# Capacitance exponent for power-law doping

## Statement

**Conventions.** A metal fills $x<0$ and an n-type semiconductor of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills $x>0$. The elementary charge is $q>0$, the donor density is $N(x)>0$ and the electrostatic potential is $\phi(x)$. Charge and capacitance are per unit area. The band bending $\psi_s=\phi(W)-\phi(0)$ is positive in depletion, where $W$ is the depletion width.

**Premises.**

1. The problem is one-dimensional, and the interface carries no charge besides that of the metal.
2. For $0<x<W$ the charge density is $+qN(x)$. For $x\ge W$ the charge density and the field are zero.
3. A reverse bias $V_R\ge 0$ adds to the band bending: $\psi_s=\psi_0+V_R$, with $\psi_0$ independent of $V_R$.
4. The depletion edge follows a small change of bias quasi-statically. The capacitance is $C=dQ/d\psi_s=dQ/dV_R$, where $dQ$ is the donor charge uncovered by the change.

**Result for a pure power law.** Let $N(x)=Bx^m$ with $B>0$ and $m>-2$. Then

$$
W=\left[\frac{(m+2)\,\varepsilon\,\psi_s}{qB}\right]^{1/(m+2)},\qquad
C=\frac{\varepsilon}{W}=\varepsilon\left[\frac{qB}{(m+2)\,\varepsilon\,\psi_s}\right]^{1/(m+2)} .
$$

Hence $C\propto\psi_s^{-1/(m+2)}$. For $-2<m\le-1$ the total donor charge of the pure law diverges at the contact, and the result is understood as the limit of the capped profiles that follow.

| Profile | $m$ | Exponent $1/(m+2)$ |
|---|---|---|
| linear | $1$ | $1/3$ |
| uniform | $0$ | $1/2$ |
| inverse depth | $-1$ | $1$ |
| hyperabrupt, linear tuning | $-3/2$ | $2$ |

**Result for a capped power law.** Let the density be constant down to a depth $x_0$ and follow the power law below it:

$$
N(x)=\begin{cases}N_0, & 0<x\le x_0,\\[2pt] N_0\,(x/x_0)^m, & x\ge x_0,\end{cases}
\qquad B=N_0x_0^{-m}.
$$

Define two voltages,

$$
U=\frac{qN_0x_0^2}{\varepsilon},\qquad \Delta=-\frac{m}{2(m+2)}\,U .
$$

For $m>-2$ and $\psi_s\ge U/2$, which is the condition $W\ge x_0$,

$$
W=x_0\left[\frac{(m+2)(\psi_s+\Delta)}{U}\right]^{1/(m+2)},\qquad C=\frac{\varepsilon}{W}.
$$

The power law with exponent $1/(m+2)$ therefore holds in the shifted variable $\psi_s+\Delta$.

## Proof

### Step 1: band bending as a moment of the doping

Poisson's equation in the depleted region is

$$
\frac{d^2\phi}{dx^2}=-\frac{qN(x)}{\varepsilon}.
$$

The field vanishes at $W$, so $\phi'(W)=0$. Integration from $x$ to $W$ gives

$$
\phi'(x)=\frac{q}{\varepsilon}\int_x^W N(y)\,dy .
$$

A second integration, from $0$ to $W$, gives

$$
\psi_s=\frac{q}{\varepsilon}\int_0^W\!\!\int_x^W N(y)\,dy\,dx .
$$

The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged. At fixed $y$ the variable $x$ runs from $0$ to $y$, which contributes a factor $y$:

$$
\psi_s=\frac{q}{\varepsilon}\int_0^W y\,N(y)\,dy .
$$

Each donor counts in proportion to its distance from the contact. Since $N>0$, the right-hand side increases strictly with $W$, so a given attainable $\psi_s$ fixes one $W$.

### Step 2: capacitance for any profile

When the edge moves from $W$ to $W+dW$, with $N$ continuous at $W$, the uncovered charge is

$$
dQ=qN(W)\,dW .
$$

Differentiation of the moment formula with respect to its upper limit gives

$$
d\psi_s=\frac{q}{\varepsilon}\,W\,N(W)\,dW .
$$

The ratio of the two is

$$
C=\frac{dQ}{d\psi_s}=\frac{\varepsilon}{W}.
$$

The doping at the edge cancels. The profile enters the capacitance through the dependence of $W$ on $\psi_s$.

### Step 3: the pure power law

For $N=Bx^m$ the moment is

$$
\psi_s=\frac{qB}{\varepsilon}\int_0^W x^{m+1}\,dx=\frac{qB}{(m+2)\,\varepsilon}\,W^{m+2}.
$$

The integral converges at $x=0$ because $m+1>-1$. Solving for $W$ and inserting it in $C=\varepsilon/W$ gives the stated formulas. The exponent follows by taking the logarithm:

$$
-\frac{d\ln C}{d\ln\psi_s}=\frac{d\ln W}{d\ln\psi_s}=\frac{1}{m+2}.
$$

The condition $m>-2$ is also necessary. With a lower limit $\delta>0$ the integral equals $\ln(W/\delta)$ for $m=-2$, and $(\delta^{m+2}-W^{m+2})/|m+2|$ for $m<-2$. Both grow without bound as $\delta\to0$, so no finite band bending would correspond to a positive width.

### Step 4: the charge near the contact

A finite band bending does not guarantee a finite charge. The total donor charge is $Q=q\int_0^W N\,dx$, and $\int_0^W x^m\,dx$ diverges for $m\le-1$. By Step 1 the field magnitude at the contact is $\phi'(0)=Q/\varepsilon$, so it diverges too.

The case $m=-3/2$ shows how the potential stays finite. There

$$
\phi'(x)=\frac{2qB}{\varepsilon}\left(x^{-1/2}-W^{-1/2}\right),
$$

which is unbounded at $x=0$ but integrable. Its integral from $0$ to $W$ is

$$
\psi_s=\frac{2qB}{\varepsilon}\left(2W^{1/2}-W^{1/2}\right)=\frac{2qB}{\varepsilon}\,W^{1/2},
$$

in agreement with Step 3. The cap removes the divergence of charge and field.

### Step 5: the capped power law

For $W\ge x_0$ the moment splits at $x_0$:

$$
\psi_s=\frac{qN_0}{\varepsilon}\left[\int_0^{x_0}x\,dx+x_0^{-m}\int_{x_0}^{W}x^{m+1}\,dx\right].
$$

The first integral is $x_0^2/2$. The second term is $x_0^{-m}(W^{m+2}-x_0^{m+2})/(m+2)$. Taking out $x_0^2$ gives

$$
\psi_s=U\left[\frac12-\frac1{m+2}+\frac{1}{m+2}\left(\frac{W}{x_0}\right)^{m+2}\right].
$$

The constant part is

$$
U\left(\frac12-\frac1{m+2}\right)=\frac{m}{2(m+2)}\,U=-\Delta .
$$

Moving it to the left-hand side,

$$
\psi_s+\Delta=\frac{U}{m+2}\left(\frac{W}{x_0}\right)^{m+2},
$$

which is the stated result once solved for $W$. At $W=x_0$ the bracket equals $1/2$, so $W\ge x_0$ is equivalent to $\psi_s\ge U/2$.

### Step 6: recovery of the pure law

Let $x_0\to0$ at fixed $B$ and fixed $\psi_s>0$. Since $N_0=Bx_0^m$,

$$
U=\frac{qB}{\varepsilon}\,x_0^{m+2}\to0
$$

for $m>-2$, and therefore $\Delta\to0$. The ratio $U/x_0^{m+2}=qB/\varepsilon$ stays fixed, so $W$ tends to the width of the pure law and $C=\varepsilon/W$ tends to its capacitance. This holds for $-2<m\le-1$ as well, although $Q$ diverges in the limit. $\blacksquare$

## Consequences

**Local exponent.** Differentiating the capped result gives

$$
s=-\frac{d\ln C}{d\ln\psi_s}=\frac{1}{m+2}\,\frac{\psi_s}{\psi_s+\Delta}.
$$

For $-2<m<0$ the shift $\Delta$ is positive, and the local exponent lies below $1/(m+2)$. It approaches $1/(m+2)$ as $\psi_s/\Delta\to\infty$, provided the power law continues to the corresponding depth.

**Straight-line plot.** Raising $C=\varepsilon/W$ to the power $-(m+2)$ gives

$$
C^{-(m+2)}=\left(\frac{x_0}{\varepsilon}\right)^{m+2}\frac{(m+2)(\psi_0+V_R+\Delta)}{U}.
$$

This is linear in $V_R$, and the extrapolated line reaches zero at $V_R=-(\psi_0+\Delta)$. For uniform doping $\Delta=0$, and the intercept gives $\psi_0$ directly. For the other profiles it contains the shift caused by the cap.

**Linear frequency tuning.** Let a diode of area $A$ supply the whole capacitance of a lossless resonant circuit with fixed inductance $L$. For small signals the resonance frequency is $f=1/(2\pi\sqrt{LAC})$. With $m=-3/2$,

$$
C=\frac{\varepsilon}{x_0}\left(\frac{2U}{\psi_s+\Delta}\right)^2,\qquad
f=\frac{1}{2\pi}\sqrt{\frac{x_0}{LA\varepsilon}}\;\frac{\psi_0+V_R+\Delta}{2U}.
$$

The frequency is linear in the reverse bias. The cap changes the intercept and leaves the linearity intact.

## Numerical illustration: a hyperabrupt GaAs tuning diode

Take a model diode with $m=-3/2$. The static dielectric constant of GaAs at 300 K is 12.87 (compiled value, Rakita 2019). The remaining parameters are assumed: a plateau density $N_0$ of 10¹⁷ cm$^{-3}$, a plateau depth $x_0$ of 50 nm and a zero-bias band bending $\psi_0$ of 0.8 V. The power law is assumed to extend through the greatest depletion width in the table.

The two voltages are

- $U=qN_0x_0^2/\varepsilon$ = 0.351 V,
- $\Delta=3U/2$ = 0.527 V.

The condition $\psi_s\ge U/2$ is met at zero bias and hence at each reverse bias. The width follows from $W=x_0[(\psi_s+\Delta)/(2U)]^2$, and the capacitance from $C=\varepsilon/W$. The last column gives the resonance frequency relative to its zero-bias value, $f/f_0=(\psi_s+\Delta)/(\psi_0+\Delta)$.

| $V_R$ (V) | $\psi_s$ (V) | $W$ (nm) | $N(W)$ (cm$^{-3}$) | $C$ (nF/cm$^2$) | $f/f_0$ |
|---|---|---|---|---|---|
| 0 | 0.8 | 178 | 1.49 × 10¹⁶ | 63.9 | 1 |
| 1 | 1.80 | 548 | 2.76 × 10¹⁵ | 20.8 | 1.75 |
| 2 | 2.80 | 1120 | 9.43 × 10¹⁴ | 10.2 | 2.51 |

The equal bias steps produce equal frequency steps. Between the first and last rows the capacitance falls by a factor of 6.28. The pure law with the same $B$ would give $(\psi_s/\psi_0)^2$ = 12.2 over this interval. The difference comes from $\Delta$: the local exponent is 1.21 at zero bias and 1.68 at the highest bias, compared with 2 for the pure law.

The capped power law is compared with the pure law of the same $B$ in the plot of $C$ against $\psi_s$, with $m=-3/2$, $N_0$ = 10¹⁷ cm$^{-3}$ and $x_0$ = 50 nm held fixed. The capped profile has the lower capacitance throughout, and the ratio of the two capacitances approaches 1 as the band bending grows.

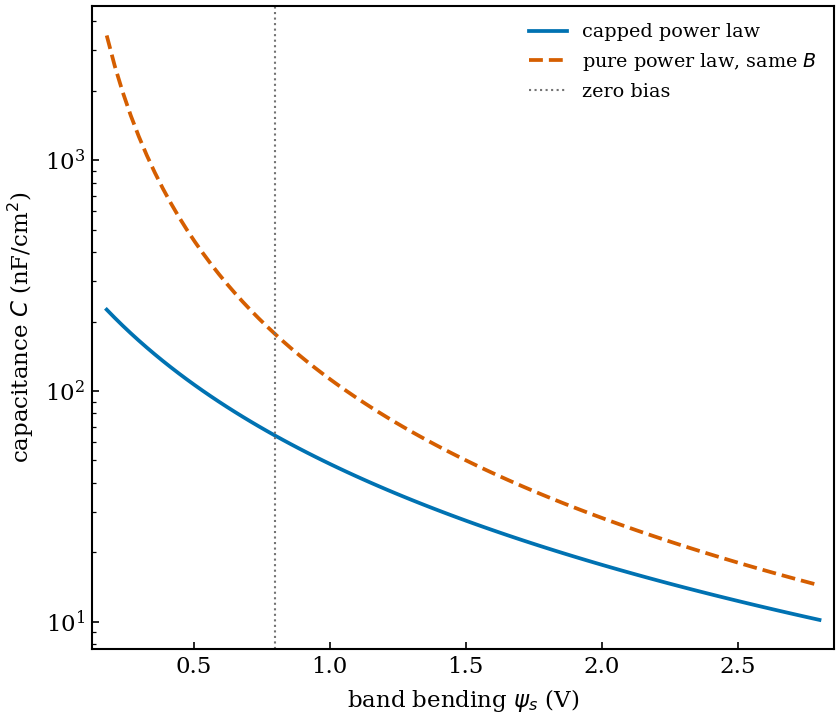

The field magnitude at the contact is finite. For $m=-3/2$,

$$
\frac{Q}{\varepsilon}=\frac{U}{x_0}\left(3-2\sqrt{\frac{x_0}{W}}\right),
$$

because $\int_0^W N\,dx=N_0x_0+2N_0x_0\left(1-\sqrt{x_0/W}\right)$. At the highest bias in the table it is 181 kV/cm in this model.